The manuscript says that its figure fixes the areas of the two quantum dots. I don't think it does, though it comes within one number of doing so. The curves are calculated, to leading order in the number of channels, for dots in which electrons bounce chaotically before leaving through one of two ideal openings.

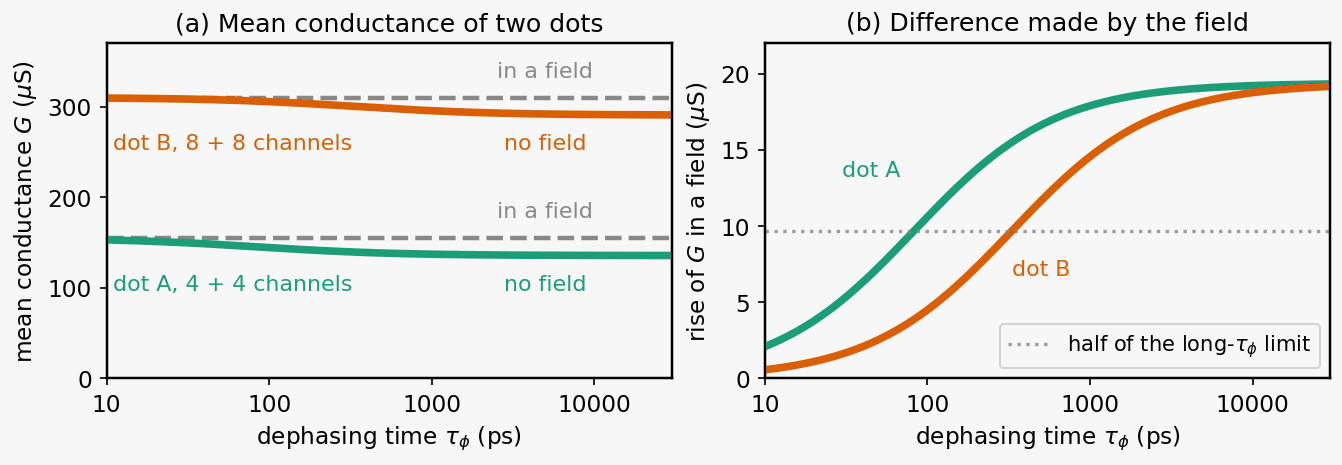

Without a magnetic field, an electron wave can run round a closed loop inside the dot in both directions at once. The interference between the two lowers the mean conductance, and a weak field removes this effect. Panel (b) shows the conductance regained.

The height of the curves says nothing about size: at the far right both dots approach the same rise, although panel (a) shows one conducting twice as well as the other. The information lies in where each curve climbs. In this model the rise is

$$\Delta G=\frac{\Delta G_{\max}}{1+\tau_D/\tau_\phi},$$

where $\tau_\phi$ is the time for which the electron keeps its phase memory and $\tau_D$ is its mean stay in the dot. Half the full rise is therefore reached when the two times are equal. The dotted line turns the horizontal axis into a clock for a quantity that isn't plotted. The green curve crosses it near 80 ps, so an electron stays in dot A for about 80 ps.

To get from a time to an area, one needs to know how fast the dot empties. A larger dot empties more slowly, and one with more open channels empties faster:

$$\tau_D=\frac{m\,a}{\hbar N},$$

with $a$ the area, $N$ the number of channels in both openings together, $m$ the electron's effective mass in the material and $\hbar$ the reduced Planck constant. Panel (a) supplies $N$. Nothing in the figure supplies $m$. A dot with half the area and twice the effective mass would give exactly the same curves.

**What is needed.** The authors should state the material. If dot A is made in gallium arsenide, where $m$ is 0.067 electron masses, then $\hbar/m\approx0.00173\ \mathrm{\mu m^2/ps}$ and

$$a\approx0.00173\times8\times80\approx1.1\ \mathrm{\mu m^2}.$$

The same steps give dot B's area, starting from the point where the orange curve meets the dotted line.

If the authors want only to compare the dots, less will do: a statement that both are made of the same material. The mass then cancels, but the channel numbers don't. The ratio of the areas is the ratio of the two crossing times multiplied by the ratio of the channel numbers. I ask that this ratio be given in the text, so that readers can check it against the two crossings.